\section*{Transport energy for hopping in an exponential tail}

\subsection*{The model}

\textbf{Lecturer:} Take a model amorphous oxide-semiconductor channel of a thin-film transistor. Electrons sit in localised tail states below the conduction band edge. I put the zero of energy at that edge, so tail states have $E<0$, and their density per volume and energy is
\begin{equation}
g(E)=\frac{N}{kT_0}\,e^{E/kT_0},\qquad E<0 .
\end{equation}
Here $k$ is the Boltzmann constant, $N$ is the total density of tail states per volume, and $kT_0$ is the energy over which the tail falls by a factor $e$.

\textbf{Student:} And the hops?

\textbf{Lecturer:} They follow the Miller--Abrahams rate. From a state at $E_i$ to one at $E$, a distance $r$ away,
\begin{equation}
\nu=\nu_0\exp\!\left[-\frac{2r}{a}-\frac{\max(E-E_i,0)}{kT}\right].
\end{equation}
The length $a$ is defined by this formula, and $\nu_0$ is the same for all pairs. A climb is paid for thermally; a descent costs distance alone. I take target states to be empty, the electric field to be zero, and the film to be thick enough that the spheres I draw fit inside it.

\textbf{Student:} What do you claim?

\textbf{Lecturer:} That the fastest typical upward hop ends at the transport energy
\begin{equation}
E_t=-3kT_0\ln\!\left[\frac{3T_0a}{2T}\left(\frac{4\pi N}{3}\right)^{1/3}\right],
\label{result}
\end{equation}
whatever the starting energy, provided that $E_t<0$ and $E_i<E_t$.

\textbf{Student:} I don't believe the part about the starting energy. An electron deeper in the tail has further to climb, so it should settle for a lower target.

\textbf{Lecturer:} Then let us derive it twice. First I hold the number of available states fixed and maximise the rate. Afterwards I hold the rate fixed and maximise the number of available states.

\subsection*{First derivation: maximise the rate}

\textbf{Lecturer:} Choose an energy ceiling $E$ with $E_i\le E<0$. The density of states below it is
\begin{equation}
n(E)=\int_{-\infty}^{E}g(E')\,dE'=N e^{E/kT_0}.
\end{equation}
I assume that states are scattered without correlation, so a sphere of radius $r$ around the electron holds $\tfrac{4\pi}{3}r^3n(E)$ of them on average. The typical distance $r(E)$ is the radius at which this mean equals one:
\begin{equation}
r(E)=\left(\frac{4\pi N}{3}\right)^{-1/3}e^{-E/3kT_0}.
\label{radius}
\end{equation}

\textbf{Student:} So a higher ceiling admits more states and brings the nearest candidate closer.

\textbf{Lecturer:} Yes, and a higher ceiling costs more heat. Write the typical rate as $\nu_0e^{-u}$, with
\begin{equation}
u(E)=\frac{2r(E)}{a}+\frac{E-E_i}{kT}.
\label{cost}
\end{equation}
The rate is largest where $u$ is smallest. Since $dr/dE=-r/3kT_0$,
\begin{equation}
\frac{du}{dE}=-\frac{2r(E)}{3akT_0}+\frac{1}{kT}.
\end{equation}
Setting this to zero fixes the hop distance:
\begin{equation}
r_t=\frac{3T_0a}{2T}.
\label{rt}
\end{equation}

\textbf{Student:} That is a distance. You promised an energy.

\textbf{Lecturer:} Equation \eqref{radius} converts one into the other. Solved for the energy it reads
\begin{equation}
E=-3kT_0\ln\!\left[r\left(\frac{4\pi N}{3}\right)^{1/3}\right],
\end{equation}
and inserting $r=r_t$ gives \eqref{result}.

\textbf{Student:} A vanishing derivative could also mark the slowest hop.

\textbf{Lecturer:} Differentiate again:
\begin{equation}
\frac{d^2u}{dE^2}=\frac{2r(E)}{9a(kT_0)^2}>0 .
\end{equation}
This holds at every $E$, so $u$ is strictly convex and its stationary point is its one minimum. The rate has its maximum there.

\textbf{Student:} And my objection about the deep electron?

\textbf{Lecturer:} Look at where $E_i$ stands in \eqref{cost}. It adds the constant $-E_i/kT$ to every choice of ceiling. A deeper start makes all upward hops slower by the same factor, and their ranking stays as it was. The electron does have further to climb, but settling for a lower target would save the same heat, and cost the same extra distance, as it would for any other start.

\textbf{Student:} You cheated in the count, though. Your sphere also includes states below $E_i$, and a hop to one of those is not upward.

\textbf{Lecturer:} The count does include them. Of the states below $E_t$, the fraction that also lies below the start is
\begin{equation}
f=\frac{n(E_i)}{n(E_t)}=e^{-(E_t-E_i)/kT_0}.
\end{equation}
If you counted states above the start alone, $n(E)$ would become $N(e^{E/kT_0}-e^{E_i/kT_0})$, and $E_i$ would enter the typical distance. The independence from the start therefore rests on counting everything below the ceiling. The fraction $f$ tends to zero as the start moves down, so the two counts merge for a deep start.

\subsection*{Numbers for the model channel}

\textbf{Student:} Give me a case in which I can compare the options.

\textbf{Lecturer:} Let the temperature be 200 K. I assume $T_0$ = 400 K, $a$ = 1 nm, $N$ = 0.1 nm$^{-3}$, and a start 250 meV below the band edge. Equation \eqref{rt} gives a hop distance of 3 nm, and \eqref{result} puts the transport energy 83.6 meV below the edge. Both conditions hold: $E_t$ is negative, and the start lies below it. Now compare three ceilings.

\begin{center}
\begin{tabular}{lcccc}
Ceiling & $r$ (nm) & $2r/a$ & $(E-E_i)/kT$ & $u$ \\ \hline
the start, $E_i$ & 15.0 & 30.0 & 0 & 30.0 \\
transport energy, $E_t$ & 3 & 6 & 9.65 & 15.7 \\
band edge, $E\to0$ & 1.34 & 2.67 & 14.5 & 17.2
\end{tabular}
\end{center}

The middle row has the smallest $u$ and hence the fastest hop. The fraction $f$ that worried you is 0.80 percent here.

The starting energy adds only the constant $-E_i/kT$ to \eqref{cost}, and to show this I plot $u(E)$ for starts 250, 300 and 350 meV below the band edge, with $T$ = 200 K, $T_0$ = 400 K, $a$ = 1 nm and $N$ = 0.1 nm$^{-3}$ held fixed. A deeper start lifts the whole curve without changing its shape, so all three minima lie at the same $E_t$.

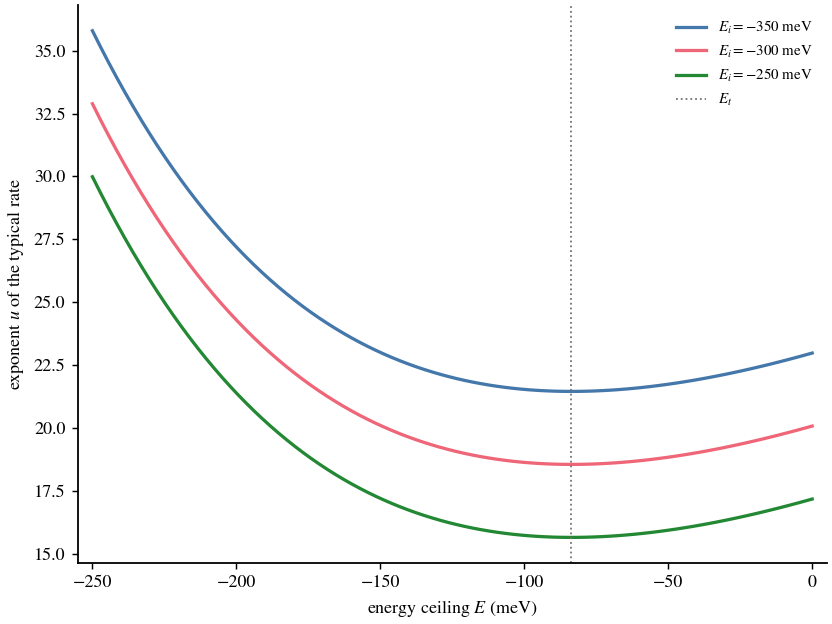

\textbf{Student:} The first row is a hop without any climb. Why does the electron not simply drop to a deeper state?

\textbf{Lecturer:} Because deeper states are too far away. Put $y=(E_t-E_i)/3kT_0$, which is positive for a start below $E_t$. From \eqref{radius} and \eqref{rt}, the typical downward hop and the best upward hop have
\begin{equation}
u_{\mathrm{down}}=\frac{3T_0}{T}\,e^{y},\qquad
u_{\mathrm{up}}=\frac{3T_0}{T}\,(1+y).
\end{equation}
Since $e^y>1+y$ for $y>0$, the upward hop wins for every start below $E_t$.

\textbf{Student:} How much is lost by missing $E_t$ a little?

\textbf{Lecturer:} Measure the miss by $x=(E-E_t)/3kT_0$. Then $r=r_te^{-x}$, and
\begin{equation}
u(E)-u(E_t)=\frac{3T_0}{T}\left(e^{-x}-1+x\right).
\end{equation}
A ceiling $kT_0$ above $E_t$ leaves a fraction 0.741 of the maximum rate. A ceiling $kT_0$ below leaves 0.688, which is less. So $E_t$ marks the top of a smooth maximum in the rate.

\subsection*{Second derivation: maximise the number of targets}

\textbf{Student:} You built the distance from the energy and then differentiated. If that construction misled you, every line after it is wrong.

\textbf{Lecturer:} So drop the function $r(E)$ and all derivatives. Fix a budget $u$ and ask for target states that the electron can reach at a rate of at least $\nu_0e^{-u}$. I collect them in a box: all states within a distance $r$ and below a ceiling $E\ge E_i$, where the far corner of the box uses up the budget,
\begin{equation}
\frac{2r}{a}+\frac{E-E_i}{kT}=u .
\label{budget}
\end{equation}

\textbf{Student:} What about states inside the box, away from that corner?

\textbf{Lecturer:} They are nearer or lower, so by the Miller--Abrahams formula their rate is at least $\nu_0e^{-u}$. Every state in the box qualifies.

\textbf{Student:} But there are many boxes for one budget. I can spend it on distance or on height.

\textbf{Lecturer:} That is the choice to optimise. Let $s=2r/a$ be the share spent on distance. By \eqref{budget} the ceiling is $E=E_i+kT(u-s)$, and the mean number of states in the box is
\begin{equation}
M(s,u)=\frac{4\pi N}{3}\left(\frac{as}{2}\right)^{3}
\exp\!\left[\frac{E_i+kT(u-s)}{kT_0}\right].
\end{equation}
Now scale the share by writing $s=3T_0z/T$ with $z>0$, and collect the constants in
\begin{equation}
A=\frac{4\pi N}{3}\left(\frac{3T_0a}{2T}\right)^{3}.
\end{equation}
The count becomes
\begin{equation}
M=A\exp\!\left[\frac{E_i+kTu}{kT_0}-3\right]\left(z\,e^{1-z}\right)^{3}.
\label{count}
\end{equation}

\textbf{Student:} Now you differentiate with respect to $z$.

\textbf{Lecturer:} No need. The inequality $e^{z-1}\ge z$, with equality at $z=1$ alone, says that $ze^{1-z}\le1$. The fullest box for any budget therefore has $z=1$, which means
\begin{equation}
s=\frac{3T_0}{T},\qquad r=\frac{3T_0a}{2T}.
\end{equation}

\textbf{Student:} The same distance as before, but the budget is still free. With a huge budget the ceiling goes as high as I like.

\textbf{Lecturer:} The fastest typical hop needs the smallest budget for which some box holds one state on average. Call it $u^*$. Setting $M=1$ at $z=1$ in \eqref{count} gives
\begin{equation}
E_i+kTu^*=3kT_0-kT_0\ln A .
\label{ustar}
\end{equation}
For a smaller budget the exponential in \eqref{count} is smaller, and every box holds less than one state on average. At $u^*$ one box reaches the mark. Its ceiling is
\begin{equation}
E=E_i+kTu^*-kT\,\frac{3T_0}{T}=-kT_0\ln A .
\end{equation}
Because $A$ is the cube of the bracket in \eqref{result}, this is $E_t$.

\textbf{Student:} And $E_i$ has dropped out again.

\textbf{Lecturer:} Here you can watch it go. Equation \eqref{ustar} fixes the sum $E_i+kTu^*$. If the start is lowered by some energy, the budget grows by exactly that energy divided by $kT$, and the ceiling stays put. In the model channel \eqref{ustar} gives $u^*$ = 15.7, the value in the middle row of the table.

\textbf{Student:} I let $z$ run over all positive numbers. Some of those boxes have a ceiling above the band edge or below the start.

\textbf{Lecturer:} For those boxes \eqref{count} is a formal expression, but the bound covers them along with the permitted ones. What matters is that the winning box is permitted. Its ceiling is $E_t$, so this requires $E_i<E_t<0$, the two conditions of the claim.

\subsection*{When a condition fails}

\textbf{Student:} What if I heat the channel?

\textbf{Lecturer:} Rewrite \eqref{result} as
\begin{equation}
E_t=-3kT_0\ln\frac{T_m}{T},\qquad
T_m=\frac{3T_0a}{2}\left(\frac{4\pi N}{3}\right)^{1/3}.
\end{equation}
With the tail parameters held fixed, $E_t$ rises with temperature and reaches the band edge at $T_m$, which is 449 K in the model. At or above $T_m$, $u(E)$ falls all the way up the tail, so within the tail the rate grows right up to the edge and \eqref{result} no longer gives the optimum.

\textbf{Student:} And a start above $E_t$?

\textbf{Lecturer:} Then $u(E)$ grows with every climb from $E_i$. The best ceiling is the start itself, and the typical fastest hop goes down.

\subsection*{What each route assumes}

\textbf{Student:} Are these really two derivations? Both use one state on average.

\textbf{Lecturer:} They share the physics and differ in the argument. Common to both are the exponential density of states, the Miller--Abrahams rate with one $a$ and one $\nu_0$, uncorrelated positions in three dimensions, empty targets, zero field, and the criterion of a mean count of one.

\textbf{Student:} Then what belongs to the first route alone?

\textbf{Lecturer:} It assumes that one typical distance can stand for all states below a given ceiling, so that $u$ becomes a function of energy alone. It also needs that function to be differentiable, and it uses convexity to show that the stationary point is the minimum.

\textbf{Student:} And to the second?

\textbf{Lecturer:} It assumes that reachable states may be counted in boxes with a single radius and a single ceiling, and that a hop becomes typical when the fullest box holds one state on average. It needs no derivative, since an inequality supplies the maximum over all boxes at once.

\textbf{Student:} My last complaint is about the shared criterion. Why one state, and not two?

\textbf{Lecturer:} One is a convention for the word ``typical'', and you can see what it does. Demand a mean count $B$ instead. In both routes $N$ is then replaced by $N/B$, and
\begin{equation}
E_t(B)=E_t+kT_0\ln B .
\end{equation}
The hop distance \eqref{rt} contains no $N$ and stays the same. For $B=2$ the transport energy of the model channel moves up by 23.9 meV. It still does not depend on the start, as long as the start lies below the shifted level and that level lies below the band edge.